Student: I have a record for hydrogen in n-type GaAs, and I am asked for the energy levels behind it. Three samples carry the same donor doping and different amounts of hydrogen. Can't I just read the (+/−) level off the Fermi level?

Lecturer: Read the data out first. They were made for this exercise and rounded as data are.

Student: The temperature is 300 K. The net donor concentration N_D was read separately in each sample and came out as 1.00 × 10¹⁷ cm⁻³ each time. For the rest, C is the total hydrogen concentration, N₀ the concentration of neutral hydrogen, and E_F the Fermi level above the valence band maximum.

Sample 1: C = 1.25 × 10¹⁷ cm⁻³, N₀ = 2.1 × 10¹⁵ cm⁻³, E_F = 0.768 eV
Sample 2: C = 2.00 × 10¹⁷ cm⁻³, N₀ = 4.7 × 10¹⁵ cm⁻³, E_F = 0.752 eV
Sample 3: C = 5.00 × 10¹⁷ cm⁻³, N₀ = 1.34 × 10¹⁶ cm⁻³, E_F = 0.744 eV

The standard errors are 3% in C, 3% in N_D, 5% in N₀ and 2 meV in E_F, all independent. The temperature is taken as free of error.

Lecturer: Your three Fermi levels differ, and a level of the defect is one number. So a single reading can't simply be the level. We need a model that says how E_F moves with C.

Student: Which premises does it need?

Lecturer: All hydrogen is isolated and dilute, as H⁺, H⁰ or H⁻, and the three charge states are in equilibrium with one another. The donors stay ionised and unpaired. Let the formation energy of charge state q be E_q + qE_F, with E_F counted from the valence band maximum. Let g₊, g₀ and g₋ count the configurations of each state per formula unit, spin included. Then each concentration is proportional to g_q exp[−(E_q + qE_F)/kT], with a common factor for the three.

Student: And the levels are where two formation energies cross?

Lecturer: Yes. That gives

ε(+/0) = E₀ − E₊
ε(0/−) = E₋ − E₀
ε(+/−) = (E₋ − E₊)/2 = [ε(+/0) + ε(0/−)]/2

We define U = ε(0/−) − ε(+/0) = E₊ + E₋ − 2E₀.

Student: Suppose U is negative. Isn't there still some Fermi level at which H⁰ has the lowest formation energy?

Lecturer: H⁰ lies below H⁺ if E_F is above ε(+/0). It lies below H⁻ if E_F is below ε(0/−). With U negative, ε(0/−) is the lower of the two levels, so no Fermi level meets both conditions.

Student: Then why does the record show neutral hydrogen at all?

Lecturer: Because the temperature is finite. Divide the concentrations of the charged states by that of the neutral one:

[H⁺]/[H⁰] = (g₊/g₀) exp{[ε(+/0) − E_F]/kT}
[H⁻]/[H⁰] = (g₋/g₀) exp{[E_F − ε(0/−)]/kT}

The quotient of these two lines is

[H⁺]/[H⁻] = (g₊/g₋) exp{2[ε(+/−) − E_F]/kT}.

Their product is (g₊g₋/g₀²) exp(−U/kT), and E_F has dropped out of it.

Student: So the quotient knows about the (+/−) level and the product knows about U.

Lecturer: That is the whole inversion. To write it compactly, define

E_pin = ε(+/−) + (kT/2) ln(g₊/g₋)
x = (E_F − E_pin)/kT
G = g₀/[2√(g₊g₋)]
λ = G exp(U/2kT)

Then [H⁻]/[H⁺] = exp(2x), and the two charged states together amount to [H⁰] cosh(x)/λ. The neutral fraction and the net negative charge per hydrogen atom follow:

f₀ = λ/(cosh x + λ)
([H⁻] − [H⁺])/C = sinh x/(cosh x + λ)

Student: The neutral fraction is largest where cosh x is smallest, at x = 0.

Lecturer: Right, and there it equals λ/(1 + λ). Written out for negative U, that is the bound

f₀ ≤ 1/{1 + [2√(g₊g₋)/g₀] exp(|U|/2kT)}.

It is reached at E_F = E_pin, where [H⁺] = [H⁻].

Student: The record has no separate columns for H⁺ and H⁻. Aren't we one measurement short?

Lecturer: Charge neutrality supplies it. The positive charges are N_D, p and [H⁺], the negative ones n and [H⁻], so

[H⁻] − [H⁺] = N_D + p − n.

Student: You'll want to drop n and p. On what grounds?

Lecturer: We estimate them. The compiled gap of GaAs is 1.42 eV at 300 K (listed by Wing, 2021). For the effective densities of states I assume 5 × 10¹⁷ cm⁻³ in the conduction band and 10¹⁹ cm⁻³ in the valence band. With Boltzmann statistics, n at the highest of your three Fermi levels is 5.6 × 10⁶ cm⁻³, and p at the lowest is 3.2 × 10⁶ cm⁻³. In this model each is below 10⁻⁶ of N_D, so we set [H⁻] − [H⁺] = N_D.

Student: And the sum of the two is M = C − N₀, the charged hydrogen. So [H⁻] = (M + N_D)/2 and [H⁺] = (M − N_D)/2.

Lecturer: Now put these into the quotient and the product.

Student: The quotient gives exp(2x) = (M + N_D)/(M − N_D), which means tanh x = N_D/M. For the product, λ = [H⁰]/(2√([H⁺][H⁻])), and 4[H⁺][H⁻] is M² − N_D². So:

E_pin = E_F − kT artanh(N_D/M)
λ = N₀/√(M² − N_D²)
U = 2kT ln(λ/G)

The Fermi level doesn't appear in U at all!

Lecturer: So an error in E_F can't spoil U. Work out the samples. For the weights, assume four equivalent positions for H⁺, the same four with two spin states each for H⁰, and one position for H⁻. That makes g₊ = 4, g₀ = 8, g₋ = 1, and G = 2.0.

Student: Here they are.

Sample 1: x = 1.14, E_pin = 0.7386 eV, λ = 0.0294, U = -0.2182 eV
Sample 2: x = 0.565, E_pin = 0.7374 eV, λ = 0.0280, U = -0.2207 eV
Sample 3: x = 0.208, E_pin = 0.7386 eV, λ = 0.0281, U = -0.2205 eV

The three values of E_pin lie closer together than the three Fermi levels did. Do I average them?

Lecturer: Not before you know what each is worth. Take the differentials of your formulas, with K = M² − N_D² and dM = dC − dN₀.

Student: For the position of the Fermi level I get

dx = (M dN_D − N_D dC + N_D dN₀)/K,

and then dE_pin = dE_F − kT dx. For the other parameter,

d ln λ = dN₀/N₀ + (M dN₀ − M dC + N_D dN_D)/K,

and dU = 2kT d ln λ. But N₀ appears twice in the second line. May I square its two terms separately?

Lecturer: No. They come from the same error, so their coefficients are added first. The independent errors of N₀, C and N_D are then combined as squares. Writing σ_C, σ_D and σ₀ for the standard errors in C, N_D and N₀, and σ_F for that in E_F, we have to first order

σ²(E_pin) = σ_F² + (kT/K)² (M²σ_D² + N_D²σ_C² + N_D²σ₀²)
σ²(U) = (2kT)² [(1/N₀ + M/K)²σ₀² + (M/K)²σ_C² + (N_D/K)²σ_D²]

Student: Several of the terms have K underneath. In sample 1 the donors nearly use up the charged hydrogen, so K is a difference of two similar numbers.

Lecturer: And K is 4[H⁺][H⁻], so the trouble sits in the scarce H⁺, which we get by subtraction. Compare the errors.

Student: In meV:

Sample 1: σ(E_pin) = 3.3, σ(U) = 6.2
Sample 2: σ(E_pin) = 2.1, σ(U) = 3.5
Sample 3: σ(E_pin) = 2.0, σ(U) = 3.1

The sample richest in hydrogen is the best for both parameters. In sample 1 the concentrations alone put 2.7 meV into E_pin, and in sample 3 they put in 0.24 meV.

Lecturer: The samples have independent errors, so weight each value with 1/σ². Among weighted means of independent values with known σ, this one has the least variance, and its own variance is 1/Σ(1/σ²).

Student: That gives E_pin = 0.7381 eV with an error of 1.3 meV, and U = -0.2203 eV with an error of 2.2 meV. Each sample agrees with both means within its own standard error. So U is negative, and the (+/−) level is at E_pin?

Lecturer: Look at the definition of E_pin again.

Student: There's the term (kT/2) ln(g₊/g₋). I have to subtract 17.9 meV.

Lecturer: That is more than the statistical error of E_pin, so it may not be left out here. The level itself is ε(+/−) = 0.720 eV above the valence band maximum, or 0.700 eV below the conduction band with the compiled gap.

Student: And then the other two levels are ε(+/−) ∓ U/2:

ε(+/0) = ε(+/−) − U/2 = 0.830 eV
ε(0/−) = ε(+/−) + U/2 = 0.610 eV

They are in inverted order, as negative U demands. For their errors I would add σ(E_pin) and σ(U)/2 as squares.

Lecturer: That would be right if the two errors were independent. They share the readings of C, N_D and N₀, so they are correlated. Without working out the correlation you can still use the triangle inequality for standard deviations: the error of either level is at most σ(E_pin) + σ(U)/2, which is 2.4 meV.

Student: All of this leans on your assumed weights. What if I don't believe them? Say I set all three to 1.

Lecturer: Then G becomes 1/2, and U rises by 2kT ln 4, which is 71.7 meV. That exceeds the statistical error we were so careful about. The (+/−) level rises by the 17.9 meV you just subtracted.

Student: So the sign of U might be an artefact of the counting?

Lecturer: Check it. With unit weights U would be -0.149 eV, still negative. In general U is negative whenever λ is below G, and your λ is about 0.028. The sign survives this change of weights, while the size of U depends on it.

Student: Can the data decide between the two sets of weights?

Lecturer: Not at one temperature. The concentrations and E_F fix two numbers, E_pin and λ, and different sets of levels and weights give the same pair. Now suppose the experiment is repeated at a second temperature, and suppose the E_q don't depend on temperature. Then

ln λ = ln G + U/(2kT),

and two temperatures T_a and T_b give

U = 2k [ln λ(T_a) − ln λ(T_b)]/(1/T_a − 1/T_b)

without any weights. Likewise E_pin is linear in T with slope (k/2) ln(g₊/g₋), so its extrapolation to T = 0 is ε(+/−).

Student: What could I have said with less data? Suppose I'd had C and N₀ for sample 3 and nothing else.

Lecturer: Then you would use the bound backwards. From the formula for f₀ you have f₀/(1 − f₀) = λ/cosh x, which is at most λ. For negative U that turns into

|U| ≤ 2kT ln[G(1 − f₀)/f₀].

Student: For sample 3, f₀ is 0.0268, and I find |U| ≤ 0.2216 eV. The same sample with the donor reading gave 0.2205 eV. And sample 1?

Lecturer: It gives |U| ≤ 0.2462 eV. That is a weaker statement, because its Fermi level is further from E_pin and cosh x is larger. With the mean U, the ceiling on the neutral fraction at this temperature is 0.0275, and all three of your readings are below it.

Student: One more objection. I've heard that excess hydrogen drives the Fermi level to ε(+/−). You keep saying E_pin.

Lecturer: Follow it from the charge balance. With n and p dropped,

N_D/C = sinh x/(cosh x + λ).

The derivative of the right-hand side with respect to x is (1 + λ cosh x)/(cosh x + λ)², which is positive. Each value of N_D/C therefore has one x at most. If C grows at fixed N_D, the left-hand side goes to zero, and so does x. The Fermi level goes to E_pin, and that coincides with ε(+/−) if g₊ = g₋.

How closely does E_F approach E_pin as hydrogen is added? The plot shows E_F, counted from the valence band maximum, as the charge balance gives it at 300 K and N_D = 1.00 × 10¹⁷ cm⁻³, with your mean E_pin and U and the assumed weights; your three readings lie close to the curve. It falls steeply at first, then flattens towards E_pin, and it stays above ε(+/−).

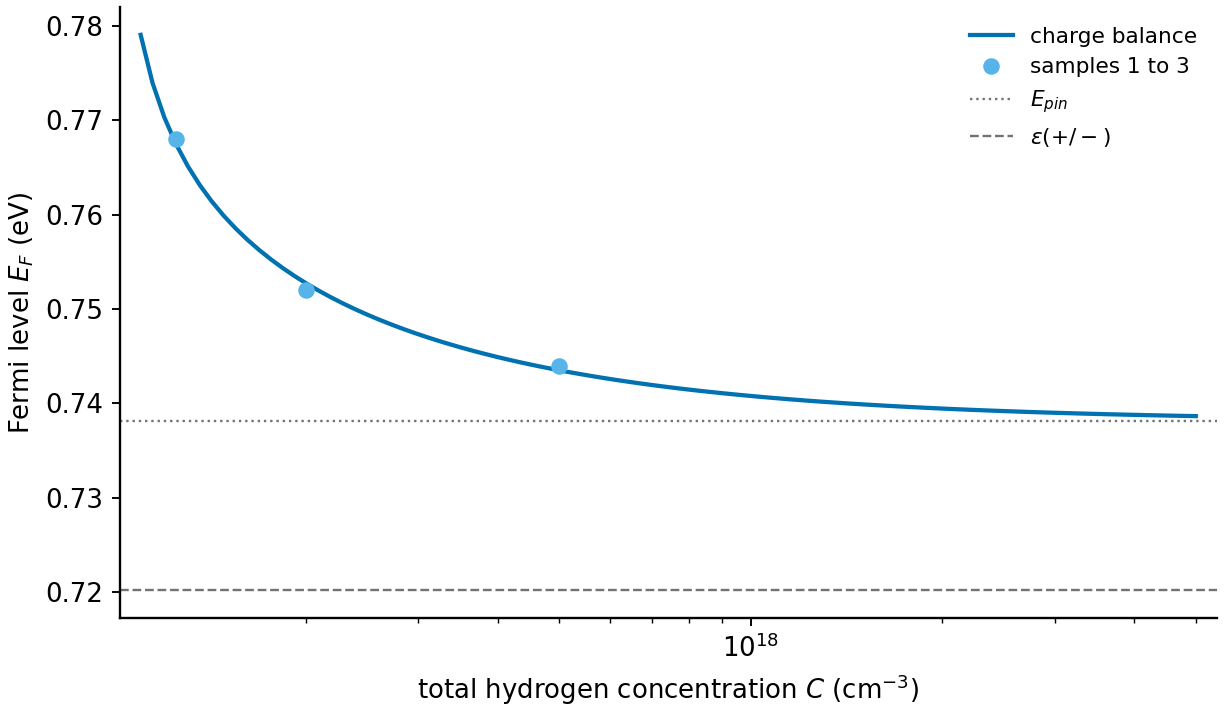

Student: And for a sample with net acceptors?

Lecturer: Then N_D is negative in the same equation, x is negative, and E_F approaches E_pin from below, as long as n and p stay small beside the net doping. For small N_D/C the approach is E_F − E_pin ≈ (1 + λ) kT N_D/C in leading order.

Student: Then I can plan a fourth sample. To have E_F within 1 meV of E_pin at this doping, I set x to that distance over kT and solve for C = N_D (cosh x + λ)/sinh x. It comes to 2.66 × 10¹⁸ cm⁻³.

Lecturer: In that sample your first idea nearly works: the Fermi level reads E_pin directly, to within that distance. What remains between E_pin and ε(+/−) is the weight term, and more hydrogen doesn't remove it.

Student: So in sample 1, taking E_F for the level would have put me 48 meV too high. One part comes from too little hydrogen, the other from the counting of configurations.

Lecturer: The first part is kTx₁, or 29 meV with the x of sample 1, and the second is (kT/2) ln(g₊/g₋). What is left over is the scatter of sample 1 about the mean.